# Appendix A. Transport paths of a damascene line inferred from drift velocities

## A.1 Data

Five cobalt lines, each with a TiN liner on its sidewalls and bottom and a cap on top, are held at 400 °C ($T$ = 673.15 K). A line has width $w$, height $h$ and columnar grains of size $d$. Line 1, of width $w_0$ = 20 nm, is the reference. Every line carries the same electric field $E$ = 4000 V/m, given as voltage drop per length, so that the division of the current between metal and liner does not enter. The reading is the velocity $v$ at which the cathode end retreats when there is no stress gradient along the line.

The readings are made for the exercise and rounded as data are. The parameters inferred from them therefore describe a model line.

| Line | $w$ (nm) | $h$ (nm) | $d$ (nm) | $v$ (pm/s) |
|---|---|---|---|---|
| 1 | 20 | 40 | 20 | 8.1 |
| 2 | 20 | 20 | 20 | 14.2 |
| 3 | 40 | 40 | 40 | 7.2 |
| 4 | 20 | 40 | 10 | 10.9 |
| 5 | 40 | 20 | 20 | 15.1 |

The readings have independent errors of relative standard deviation $\varepsilon$ = 2 %, rounding included. Two further errors, independent of these and of each other, are common to all five lines: $\varepsilon_E$ = 3 % in the field and $s_T$ = 2 K in the temperature. The problem is to find the transport coefficient of each atomic path, its uncertainty, and the share of the drift that passes along the cap. All quoted uncertainties are one standard deviation.

## A.2 The forward model

The model rests on four premises.

1. Atoms move in parallel through the lattice (L), the grain boundaries (gb), and the top, side and bottom interfaces. Path $i$ has diffusivity $D_i$ and effective charge number $Z_i$. Each boundary or interface is a layer of thickness $\delta_i$, kept to first order in its ratio to $w$, $h$ and $d$. These parameters are the same in all five lines.
2. The temperature, the field, the atomic volume $\Omega$ and the stress $\sigma$ (positive in tension) are uniform over a cross-section.
3. The grains extend through the height and form a square grid aligned with the line. A whole number $m=w/d$ of them spans the width.
4. The atoms carried away come from the cathode end, which retreats over the full area $wh$.

Let $x$ point along the electron flow, let $e$ be the elementary charge and $E$ the magnitude of the field, and count $Z_i$ positive when the force on an atom points along $x$. The stress contributes $-\Omega\sigma$ to the chemical potential. The Nernst–Einstein relation, valid for linear response, then gives the atomic flux

$$J_i=\frac{D_i}{\Omega k_BT}\left(Z_i eE+\Omega\frac{\partial\sigma}{\partial x}\right).\tag{A1}$$

If path $i$ occupies a fraction $f_i$ of the cross-section, conservation of volume gives $v=\Omega\sum_i f_iJ_i$. Hence

$$v=\frac{D_{\rm eff}}{k_BT}\left(Z_{\rm eff}eE+\Omega\frac{\partial\sigma}{\partial x}\right),\qquad D_{\rm eff}=\sum_i f_iD_i,\qquad Z_{\rm eff}D_{\rm eff}=\sum_i f_iZ_iD_i .\tag{A2}$$

The top and bottom layers have areas $w\delta_{\rm top}$ and $w\delta_{\rm bot}$, and the two sidewalls together have $2h\delta_{\rm side}$. Their overlaps at the corners are of second order. Grain boundaries normal to $x$ have no driving force in their plane and form no path along the line. The $m-1$ boundaries parallel to $x$ have total area $(m-1)h\delta_{\rm gb}$. Division by $wh$ gives

$$f_{\rm top}=\frac{\delta_{\rm top}}{h},\qquad f_{\rm bot}=\frac{\delta_{\rm bot}}{h},\qquad f_{\rm side}=\frac{2\delta_{\rm side}}{w},\qquad f_{\rm gb}=\left(1-\frac dw\right)\frac{\delta_{\rm gb}}{d}.$$

The lattice takes the remainder. Define for each layer the transport coefficient $P_i=\delta_i(Z_iD_i-Z_{\rm L}D_{\rm L})$, which reduces to $Z_iD_i\delta_i$ when $|Z_iD_i|\gg|Z_{\rm L}D_{\rm L}|$. Then

$$Z_{\rm eff}D_{\rm eff}=Z_{\rm L}D_{\rm L}+a\,\frac{P_{\rm gb}}{d}+\frac{P_{\rm top}}{h}+\frac{2P_{\rm side}}{w}+\frac{P_{\rm bot}}{h},\qquad a=1-\frac dw .\tag{A3}$$

The geometric factor $a$ vanishes for a bamboo line ($d=w$) and tends to 1 for $w\gg d$. Without a stress gradient, (A2) becomes

$$v=\frac{Z_{\rm eff}D_{\rm eff}}{\lambda},\qquad \lambda=\frac{k_BT}{eE},\tag{A4}$$

and here $\lambda$ = 14.5 µm.

If the cap term dominates (A3), then $v=P_{\rm top}/(\lambda h)$. At fixed field and temperature the drift velocity then scales as $1/h$ and does not depend on $w$. Since $E=\rho j$ in the metal, the same scaling holds at fixed current density $j$ provided the resistivity $\rho$ is independent of $w$ and $h$.

This limit predicts $v_2/v_1=2$ and $v_3/v_1=1$. A ratio of two readings has relative uncertainty $\sqrt2\,\varepsilon$, so the data give 1.75 ± 0.05 and 0.889 ± 0.025. Both lie more than four standard deviations from the prediction, and further paths have to be included.

## A.3 Inversion

The coefficients $P_{\rm top}$ and $P_{\rm bot}$ both multiply $1/h$, so no choice of dimensions separates them. We assume that the bottom and the sidewalls, all of them Co/TiN interfaces, share one coefficient, $P_{\rm bot}=P_{\rm side}=P_{\rm lin}$. The four remaining unknowns are written as velocities:

$$u_{\rm L}=\frac{Z_{\rm L}D_{\rm L}}{\lambda},\qquad u_i=\frac{P_i}{\lambda w_0}\quad(i={\rm top,\ lin,\ gb}).\tag{A5}$$

Equations (A3) and (A4) now read

$$v=u_{\rm L}+\frac{w_0}{h}\,u_{\rm top}+\left(\frac{w_0}{h}+\frac{2w_0}{w}\right)u_{\rm lin}+\left(\frac{w_0}{d}-\frac{w_0}{w}\right)u_{\rm gb}.$$

For the five lines this is $\mathbf v=G\mathbf u$, with

$$G=\begin{pmatrix}1&1/2&5/2&0\\1&1&3&0\\1&1/2&3/2&0\\1&1/2&5/2&1\\1&1&2&1/2\end{pmatrix},\qquad \mathbf u=\begin{pmatrix}u_{\rm L}\\u_{\rm top}\\u_{\rm lin}\\u_{\rm gb}\end{pmatrix}.$$

Lines 1 to 4 suffice for a solution. Lines 1 and 3 are bamboo lines of equal height, so their difference isolates the sidewalls. Lines 4 and 1 differ by one longitudinal grain boundary. Line 3 is line 2 enlarged by a factor of 2, which halves every interface term and leaves the lattice term unchanged. Finally, $v_2-v_1=(u_{\rm top}+u_{\rm lin})/2$. Therefore

$$u_{\rm L}=2v_3-v_2,\qquad u_{\rm top}=2v_2-3v_1+v_3,\qquad u_{\rm lin}=v_1-v_3,\qquad u_{\rm gb}=v_4-v_1 .\tag{A6}$$

We abbreviate (A6) as $\mathbf u=M\mathbf v$, where $M$ is a $4\times5$ matrix whose last column is zero and $MG$ is the unit matrix.

## A.4 Propagation of the reading errors

Let $s_k=\varepsilon v_k$, evaluated at the readings and then held fixed, and let $\Sigma={\rm diag}(s_k^2)$. An error $\Delta\mathbf v$ produces $\Delta\mathbf u=M\Delta\mathbf v$. Averaging $\Delta\mathbf u\,\Delta\mathbf u^{\mathsf T}$ gives the covariance matrix $C=M\Sigma M^{\mathsf T}$, whose diagonal elements are

$$s_{\rm L}^2=s_2^2+4s_3^2,\qquad s_{\rm top}^2=9s_1^2+4s_2^2+s_3^2,\qquad s_{\rm lin}^2=s_1^2+s_3^2,\qquad s_{\rm gb}^2=s_1^2+s_4^2 .\tag{A7}$$

The liner coefficient is the difference of two similar readings, and its relative error is

$$\frac{s_{\rm lin}}{u_{\rm lin}}=\varepsilon\,\frac{\sqrt{v_1^2+v_3^2}}{v_1-v_3}.$$

The factor multiplying $\varepsilon$ is 12, which turns the reading error into an error of 24 %.

Shared readings also correlate the estimates. From (A6), the covariance of $u_{\rm top}$ and $u_{\rm lin}$ is $-3s_1^2-s_3^2$, corresponding to a correlation coefficient of −0.60. The uncertainty of a quantity that contains both must therefore be computed with the full covariance matrix.

## A.5 Consistency test and five-line fit

Five readings and four unknowns leave one constraint. The vector $\mathbf c=(3/2,\,-1,\,-1,\,-1/2,\,1)^{\mathsf T}$ satisfies $\mathbf c^{\mathsf T}G=0$, so the residual

$$r=\mathbf c^{\mathsf T}\mathbf v=\tfrac32v_1-v_2-v_3-\tfrac12v_4+v_5$$

vanishes for error-free data that obey the model. Its variance is $s_r^2=\mathbf c^{\mathsf T}\Sigma\,\mathbf c$. The data give $r$ = 0.40 pm/s and $s_r$ = 0.51 pm/s, so line 5 agrees with the prediction from the other four within one standard deviation.

Because $G$ has rank 4, the velocity vectors that the model can produce are those with $\mathbf c^{\mathsf T}\hat{\mathbf v}=0$. Weighted least squares minimises $\chi^2=\sum_k(\hat v_k-v_k)^2/s_k^2$ under this constraint. With a Lagrange multiplier, stationarity makes $\hat{\mathbf v}-\mathbf v$ proportional to $\Sigma\mathbf c$, and the constraint fixes the factor:

$$\hat{\mathbf v}=\mathbf v-\Sigma\mathbf c\,\frac{r}{s_r^2},\qquad \chi^2_{\min}=\frac{r^2}{s_r^2}.$$

Here $\chi^2_{\min}$ = 0.61 for one degree of freedom. Apply $M$ to $\hat{\mathbf v}$ and write $\mathbf b=M\Sigma\mathbf c$, which is the covariance of $M\mathbf v$ with $r$. The fitted parameters and their covariance matrix are

$$\hat{\mathbf u}=\left(M-\frac{\mathbf b\,\mathbf c^{\mathsf T}}{s_r^2}\right)\mathbf v\equiv W\mathbf v,\qquad \hat C=C-\frac{\mathbf b\,\mathbf b^{\mathsf T}}{s_r^2}.\tag{A8}$$

In $\hat C$ the two cross terms contribute $-2\mathbf b\mathbf b^{\mathsf T}/s_r^2$ and the variance of $r$ contributes $+\mathbf b\mathbf b^{\mathsf T}/s_r^2$. The fifth line thus lowers each variance by $b_i^2/s_r^2$.

| Parameter | Lines 1–4, from (A6) and (A7) (pm/s) | All five lines, from (A8) (pm/s) |
|---|---|---|
| $u_{\rm L}$ | 0.20 ± 0.40 | 0.14 ± 0.40 |
| $u_{\rm top}$ | 11.30 ± 0.76 | 11.76 ± 0.49 |
| $u_{\rm lin}$ | 0.90 ± 0.22 | 0.81 ± 0.18 |
| $u_{\rm gb}$ | 2.80 ± 0.27 | 2.90 ± 0.24 |

The five-line values are used from here on.

Inserting the fitted parameters in (A3) and (A4) gives $v$ as a linear function of $1/h$, plotted with the five readings for the four combinations of $w$ and $d$ at 400 °C and $E$ = 4000 V/m. The four curves share the slope $w_0(\hat u_{\rm top}+\hat u_{\rm lin})$, set by the cap and the bottom, while their intercepts come from the sidewalls, the grain boundaries and the lattice. The cap term alone, $w_0\hat u_{\rm top}/h$, passes through the origin and supplies more than half of each reading, but falls short of all five.

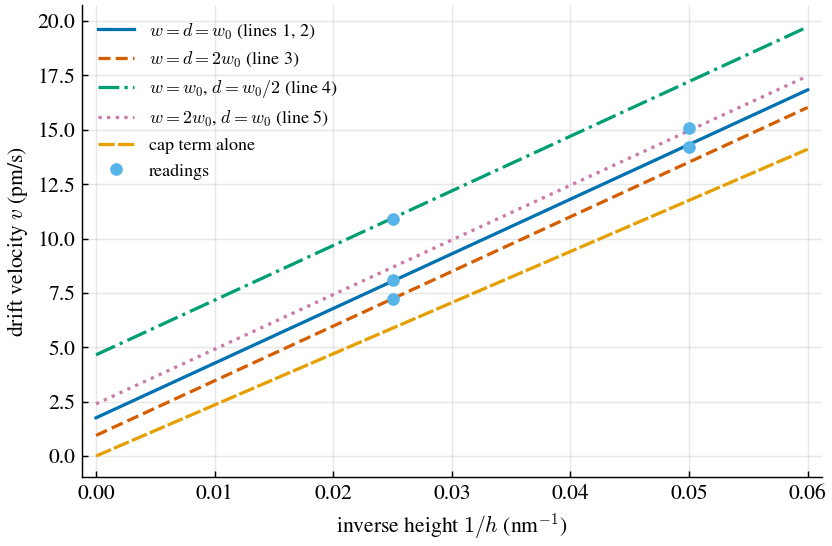

## A.6 Errors in field and temperature

To propagate a temperature error, let $Z_{\rm L}D_{\rm L}$ and all $P_i$ vary as $\exp(-Q/k_BT)$, with one assumed activation energy $Q$ = 1 eV. Then $v\propto E\,T^{-1}\exp(-Q/k_BT)$, and to first order

$$\frac{\Delta v}{v}=\frac{\Delta E}{E}+g\,\Delta T,\qquad g=\frac1T\left(\frac{Q}{k_BT}-1\right).\tag{A9}$$

The sensitivity $g$ is 2.4 % per kelvin. An error common to all lines multiplies every reading, and hence every component of $\hat{\mathbf u}$, by the same factor. The relative variance of this factor is $\eta^2=\varepsilon_E^2+g^2s_T^2$, which gives $\eta$ = 5.7 %. The total covariance of the parameters, referred to the nominal field and temperature, is

$$C_{\rm tot}=\hat C+\eta^2\,\hat{\mathbf u}\,\hat{\mathbf u}^{\mathsf T}.\tag{A10}$$

Converting with (A5) gives the solution of the inverse problem.

| Coefficient | Value and total uncertainty |
|---|---|
| $Z_{\rm L}D_{\rm L}$ | 2.0 ± 5.8 nm²/s |
| $P_{\rm top}$ | 3410 ± 240 nm³/s |
| $P_{\rm lin}$ | 235 ± 55 nm³/s |
| $P_{\rm gb}$ | 840 ± 85 nm³/s |

The lattice term is compatible with zero. Its estimate plus two standard deviations is 14 nm²/s. For the cap, the reading errors contribute 4.1 %, less than $\eta$. For the liner they contribute 23 %, more than $\eta$.

A temperature offset confined to one line changes the ratios of the parameters. If line 1 is warmer than the others by $\Delta T_1$, (A8) and (A9) give

$$\Delta\hat u_{\rm lin}=W_{{\rm lin},1}\,v_1g\,\Delta T_1,\qquad \Delta r=\tfrac32\,v_1g\,\Delta T_1,$$

where $W_{{\rm lin},1}$ = 0.66. An offset of 1 K raises the liner coefficient by 16 %. It moves the residual by 0.57 times $s_r$, so a bias of this size stays within the scatter of the consistency test.

## A.7 The share of the cap and the limits of the inference

The fitted velocity of the reference line is $\hat v_1=\hat u_{\rm L}+\hat u_{\rm top}/2+5\hat u_{\rm lin}/2$, which corresponds to $Z_{\rm eff}D_{\rm eff}$ = 117 nm²/s. The share carried by the cap and its gradient with respect to $\hat{\mathbf u}$ are

$$\phi=\frac{\hat u_{\rm top}}{2\hat v_1},\qquad \mathbf q=\frac{1}{\hat v_1}\left(-\phi,\ \frac{1-\phi}{2},\ -\frac{5\phi}{2},\ 0\right)^{\mathsf T}.$$

To first order, the variance of $\phi$ is $\mathbf q^{\mathsf T}C_{\rm tot}\mathbf q$. Since $\mathbf q^{\mathsf T}\hat{\mathbf u}=0$, the common errors drop out and the variance equals $\mathbf q^{\mathsf T}\hat C\mathbf q$. The result is $\phi$ = 0.73 ± 0.04, more than two standard deviations above one half. The liner carries a share of 0.25, which accounts for most of the remainder.

Three changes of the model leave every fitted velocity unchanged, so these data cannot decide on them.

**Bottom interface.** If $P_{\rm bot}=\kappa P_{\rm side}$ with $\kappa\ne1$, the sidewall coefficient and the sum $P_{\rm top}+P_{\rm bot}$ keep their values. The cap parameter becomes $\hat u_{\rm top}+(1-\kappa)\hat u_{\rm lin}$. The cap's share in line 1 then exceeds one half as long as

$$\kappa<1+\frac{\hat u_{\rm top}-\hat v_1}{\hat u_{\rm lin}},$$

and the right-hand side is 5.6 at the fitted values.

**Geometric factor.** The identity

$$P_{\rm gb}\left(\frac1d-\frac1w\right)+\frac{2P_{\rm side}}{w}=\frac{P_{\rm gb}}{d}+\frac{2}{w}\left(P_{\rm side}-\frac{P_{\rm gb}}{2}\right)$$

shows that a fit with $a=1$ has the same $\chi^2_{\min}$ but returns $P_{\rm side}-P_{\rm gb}/2$ as the sidewall coefficient. Here that would be −190 nm³/s, of opposite sign to $P_{\rm lin}$. The factor $a$ must therefore be supplied by the grain structure, as in premise 3.

**Charge and diffusivity.** Multiplying every $D_i$ by one factor and dividing every $Z_i$ by it changes $D_{\rm eff}$ but leaves (A3) unchanged. Drift without a stress gradient thus determines the product $Z_{\rm eff}D_{\rm eff}$. By (A2), one further datum separates the two factors: the stress gradient that stops the drift, $\partial\sigma/\partial x=-Z_{\rm eff}eE/\Omega$, gives $Z_{\rm eff}$ for known $\Omega$, and $D_{\rm eff}$ then follows from (A4).